Appendix. Board resistance seen by a package: the finite annular fin

1. Model and result

A package delivers a steady heat flow P to a circuit board, which conducts it outward and passes it to the air. The board is a disc of radius b, and the package footprint is a concentric disc of radius a, with 0 < a < b. Four premises define the model.

(i) The temperature is axisymmetric and uniform through the board thickness t. Its excess over the air temperature is θ(r). The layers, of thicknesses tᵢ and in-plane conductivities kᵢ, conduct in parallel by Fourier's law. The sheet conductance G = kt = Σ kᵢtᵢ, in W/K, is independent of position and temperature.

(ii) Each face of the annulus a < r < b loses heat at the rate hθ per unit area, with the same constant h > 0 on both faces.

(iii) The footprint is isothermal at θ(a) and loses no heat to the air, so the whole of P crosses the circle r = a.

(iv) The rim r = b is adiabatic.

The board-to-ambient resistance is defined as R_BA = θ(a)/P. With m² = 2h/(kt) and m > 0, the result to be derived is

R_BA = [K₀(ma)I₁(mb) + I₀(ma)K₁(mb)] / (2π kt ma [K₁(ma)I₁(mb) − I₁(ma)K₁(mb)]).   (1)

Here I and K are the modified Bessel functions of the first and second kind; J and Y below are the ordinary ones. A prime denotes a derivative with respect to r.

2. First derivation: local heat balance

By Fourier's law, the heat flowing outward through the circle of radius r is

Q(r) = −2πrGθ′.   (2)

The ring between r and r + dr exposes an area 2πr dr on each of its two faces. In the steady state its loss to the air equals the decrease of Q across it:

Q′ = −4πrhθ.   (3)

Eliminating Q gives the fin equation, with boundary conditions from premises (iii) and (iv):

θ″ + θ′/r − m²θ = 0,   Q(a) = P,   θ′(b) = 0.   (4)

In the variable x = mr this is the modified Bessel equation of order zero, so

θ(r) = c₁I₀(mr) + c₂K₀(mr).

Since dI₀/dx = I₁ and dK₀/dx = −K₁, the rim condition reads c₁I₁(mb) = c₂K₁(mb). It is met by c₁ = C K₁(mb) and c₂ = C I₁(mb), with a single constant C. Define

Φ(r) = K₀(mr)I₁(mb) + I₀(mr)K₁(mb),
D(r) = K₁(mr)I₁(mb) − I₁(mr)K₁(mb).   (5)

Then Φ′ = −mD, and the temperature and heat flow are

θ(r) = CΦ(r),   Q(r) = 2πG mr C D(r).   (6)

For positive arguments I₁ is positive and increasing, while K₁ is positive and decreasing. Hence D(a) > 0, and the condition Q(a) = P fixes C uniquely as P/[2πG ma D(a)]. Setting r = a in the temperature gives

R_BA = Φ(a)/[2πG ma D(a)],   (7)

which is equation (1).

Two consequences follow from the Wronskian relation I₀(x)K₁(x) + I₁(x)K₀(x) = 1/x. First, Φ(b) = 1/(mb), so the rim temperature is

θ(b) = θ(a)/[mb Φ(a)].   (8)

Second, K₁(mb)/I₁(mb) tends to zero as b grows at fixed a and m, so R_BA tends to a limit R_∞, with

R_∞ = K₀(ma)/[2πG ma K₁(ma)],
R_BA − R_∞ = K₁(mb)/[2πG (ma)² K₁(ma) D(a)].   (9)

The difference is positive: a finite board has a higher resistance than an unbounded one with the same a, G and h.

3. Second derivation: minimum principle and sum over modes

This route uses none of equations (2) to (9). It obtains R_BA as a series over the modes of the annulus and sums the series by the residue theorem.

The functional

Write ⟨u, v⟩ for the integral of u(r)v(r) 2πr dr from a to b. By Dirichlet's principle for linear steady conduction with G > 0 and h > 0, the temperature minimises

F[θ] = ½G⟨θ′, θ′⟩ + h⟨θ, θ⟩ − Pθ(a)   (10)

among continuous profiles with square-integrable slope. The second term contains ½hθ² for each face and equals ½Gm²⟨θ, θ⟩. The last term represents the heat input, and the absence of a term at b represents the adiabatic rim. No boundary condition is imposed on the trial profiles.

The modes

For a complex parameter z = λ², let U(r, z) solve

(rU′)′ = −zrU,   U(b, z) = 1,   U′(b, z) = 0.   (11)

Because z enters the equation linearly and the initial values do not depend on it, U and U′ are entire functions of z. The Wronskian relation J₁(x)Y₀(x) − J₀(x)Y₁(x) = 2/(πx), with dJ₀/dx = −J₁ and dY₀/dx = −Y₁, shows that

U = (πλb/2)[Y₀(λr)J₁(λb) − J₀(λr)Y₁(λb)],
U′ = −(πλ²b/2)[Y₁(λr)J₁(λb) − J₁(λr)Y₁(λb)].   (12)

The modes are the solutions whose slope also vanishes at r = a. This is a regular Sturm–Liouville problem, with real, simple, non-negative eigenvalues λₙ². The lowest is λ₀ = 0, with U₀ = 1. The others, in increasing order, come from the positive roots of

Y₁(λa)J₁(λb) − J₁(λa)Y₁(λb) = 0.   (13)

Write Uₙ(r) = U(r, λₙ²) and Nₙ = ⟨Uₙ, Uₙ⟩. Different modes are orthogonal. Integration by parts shows that their slopes are orthogonal too, with ⟨Uₙ′, Uₙ′⟩ = λₙ²Nₙ. For n ≥ 1, equation (11) implies that r²(Uₙ² + Uₙ′²/λₙ²) has the derivative 2rUₙ². Therefore

Nₙ = π[b² − a²Uₙ(a)²],   (14)

and direct integration gives the same formula for n = 0.

Minimisation

The modes are complete in the norm whose square is ⟨θ, θ⟩ + ⟨θ′, θ′⟩. On the interval a ≤ r ≤ b, convergence in this norm implies uniform convergence, so the expansion θ = Σ AₙUₙ may be evaluated at r = a. It separates the functional into independent parabolas:

F = Σ [½G(λₙ² + m²)NₙAₙ² − PAₙUₙ(a)].

Each is least at Aₙ = PUₙ(a)/[GNₙ(λₙ² + m²)]. Forming θ(a)/P gives

R_BA = Σ Rₙ,   Rₙ = wₙ/[G(λₙ² + m²)],   wₙ = Uₙ(a)²/Nₙ,   (15)

where n runs from 0 upward. The first term,

R₀ = 1/[2πh(b² − a²)],   (16)

is the resistance of an isothermal annulus cooled on both faces. Every further term is positive, since a solution of (11) with both Uₙ(a) = 0 and Uₙ′(a) = 0 would vanish identically. Hence R_BA > R₀.

Summation

Consider the meromorphic function

f(z) = −U(a, z)/[2πa U′(a, z)].   (17)

Its poles are the eigenvalues. To find the residues, multiply the equation for U by Uₙ and the equation for Uₙ by U, subtract, and integrate from a to b. The boundary terms at b vanish, as does Uₙ′(a), leaving

2πa Uₙ(a) U′(a, z) = (z − λₙ²)⟨U, Uₙ⟩.   (18)

As z approaches λₙ², the product ⟨U, Uₙ⟩ tends to Nₙ. Each pole of f is thus simple, with residue −wₙ.

Put L = b − a and take the circles |λ| = (j + ½)π/L, with j a large integer. On them cot λL is bounded independently of j, and the large-argument forms of J and Y, taken with Re λ ≥ 0, give

f = −[cot λL + O(1/|λ|)]/(2πaλ).

For fixed z away from the poles, the integral of f(ζ)/(ζ − z) around the corresponding circle in the ζ plane is therefore of order 1/j and tends to zero. By the residue theorem, the residue f(z) at ζ = z and the residues −wₙ/(λₙ² − z) add up to zero:

f(z) = Σ wₙ/(λₙ² − z).   (19)

Comparison with (15) gives R_BA = f(−m²)/G, and substitution of (12) into (17) gives

f = [Y₀(λa)J₁(λb) − J₀(λa)Y₁(λb)] / (2πaλ [Y₁(λa)J₁(λb) − J₁(λa)Y₁(λb)]).   (20)

It remains to set λ = im. For x > 0, on the principal branch,

J₀(ix) = I₀(x),   Y₀(ix) = iI₀(x) − (2/π)K₀(x),
J₁(ix) = iI₁(x),   Y₁(ix) = −I₁(x) + (2i/π)K₁(x).

The products of two I functions cancel in both brackets of (20). The numerator becomes

−(2i/π)[K₀(ma)I₁(mb) + I₀(ma)K₁(mb)],

and the denominator becomes

2πa(im)(−2/π)[K₁(ma)I₁(mb) − I₁(ma)K₁(mb)].

Cancelling the common factor −2i/π and dividing by G = kt yields equation (1).

4. What each route assumes

Both routes rest on premises (i) to (iv), which define the range of validity of (1). Under premise (i) all layers share one temperature at r = a, so R_BA contains no resistance of solder joints or vias between the package and the planes. Under premise (ii) the problem is linear and R_BA is independent of P.

The first route assumes that the heat balance holds on every ring, with a twice differentiable temperature, and it imposes both boundary conditions explicitly. Constant G and h turn the balance into the modified Bessel equation, and the route needs two independent solutions of that equation with their derivatives. It uses no completeness theorem and no complex variable, and it passes directly to the unbounded board.

The second route assumes the minimum principle, for which a square-integrable slope suffices. It needs 0 < a < b < ∞, so that the eigenvalue problem is regular and its modes are discrete and complete. Constant G and h make the functional diagonal in modes that are fixed by a and b alone. The condition h > 0 makes the minimum exist: with h = 0 and P > 0, adding a growing constant to θ would lower F without bound. The summation further uses the analyticity of U in z and the decay of f on the large circles, which excludes an additional entire function in (19).

Premise (iii) enters both routes through the identification of P with the heat crossing r = a. If the underside of the isothermal footprint is instead allowed to lose hθ(a) per unit area, a conductance πa²h acts in parallel with the annulus. The resistance then becomes

R_BA/(1 + πa²hR_BA).   (21)

5. Both routes applied to a model board

The series (15) can be enclosed between bounds without using the closed form. Let q(r) = (b² − r²)/(b² − a²) and y = q/(2πr). Integration by parts, with the orthogonality of Uₙ to U₀, gives ⟨y, Uₙ′⟩ = −Uₙ(a) for n ≥ 1. The slopes Uₙ′ are complete among square-integrable functions, because each such function is the slope of an admissible profile. Parseval's theorem then equates ⟨y, y⟩ to the sum of wₙ/λₙ² over n ≥ 1. Dividing by G and performing the integral defines

S₀ = ⟨y, y⟩/G = [b⁴ ln(b/a)/(b² − a²)² − (3b² − a²)/(4(b² − a²))]/(2πG).   (22)

Let T_M be the sum of R₀ to R_M, and let S_M be S₀ minus the terms wₙ/(Gλₙ²) with 1 ≤ n ≤ M. Each remaining Rₙ equals wₙ/(Gλₙ²) times λₙ²/(λₙ² + m²), a factor that increases with n and stays below 1. With Λ the first omitted root, λₙ for n = M + 1,

T_M + S_M Λ²/(Λ² + m²) < R_BA < T_M + S_M.   (23)

Represent a quad flat no-lead (QFN) package by a = 4 mm and its four-layer board by b = 50 mm and t = 1.6 mm. The two full copper planes are modelled as sheets 0.035 mm thick with an assumed conductivity of 400 W/(m K). The rest of the thickness, including the two signal layers, has an assumed conductivity of 0.3 W/(m K). Still air is represented by an assumed total loss coefficient h = 10 W/(m² K) on each face. The following values belong to this model.

The sheet conductance is G = 0.0285 W/K, and 1/m = 37.7 mm, so ma = 0.106 and mb = 1.33. Equation (1) gives R_BA = 16.001 K/W. Equations (13) to (16), (22) and (23) give the following terms and bounds, with resistances in K/W.

M | root λb | term R_M | lower bound | upper bound
0 | 0 | 6.407 | 15.458 | 16.502
1 | 3.903 | 3.612 | 15.888 | 16.086
2 | 7.227 | 1.709 | 15.962 | 16.028
3 | 10.569 | 0.979 | 15.983 | 16.013
4 | 13.930 | 0.627 | 15.992 | 16.007

The closed form lies inside each interval. For P = 2 W the footprint is 32.0 K above the air and, by (8), the rim is 10.5 K above it. By (21), loss from the underside of the footprint would lower the resistance by 0.80 %. By (9), enlarging the board without limit at the same G and h would lower it to R_∞ = 13.5 K/W.

The board radius b is varied in the plot, which shows R_BA, its first term R₀ and the bounds (23) for M = 0 at fixed a = 4 mm, G = 0.0285 W/K and h = 10 W/(m² K). For b below 1/m = 37.7 mm, the isothermal term R₀ supplies most of the resistance, which falls steeply as the board grows, and the two bounds nearly coincide. For b well beyond 1/m the bounds separate and R_BA levels off at R_∞ although R₀ keeps falling, so further board area brings little gain.

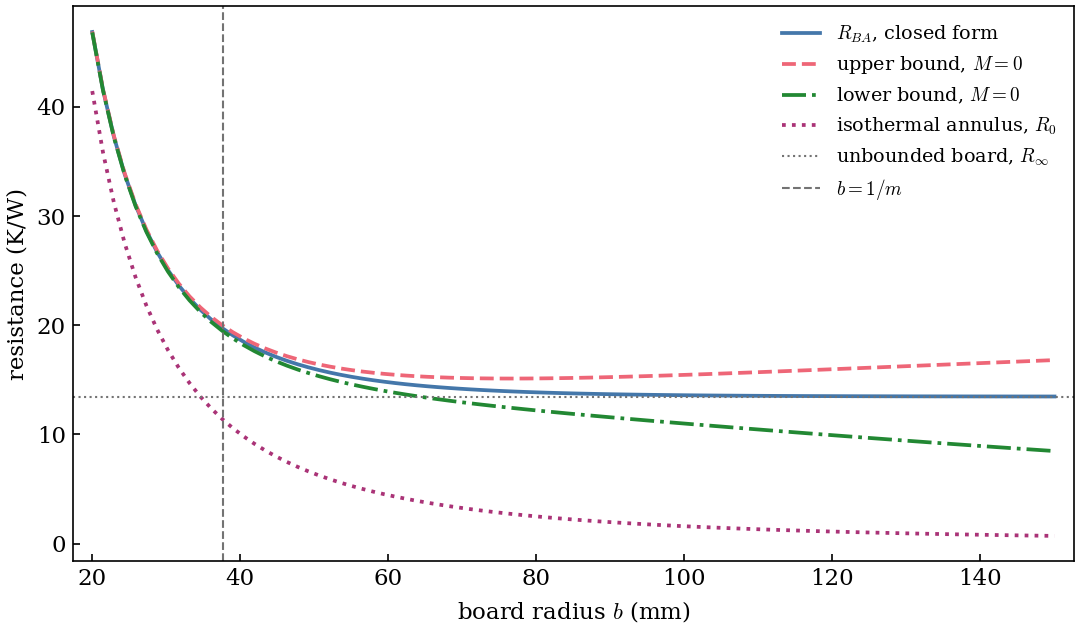

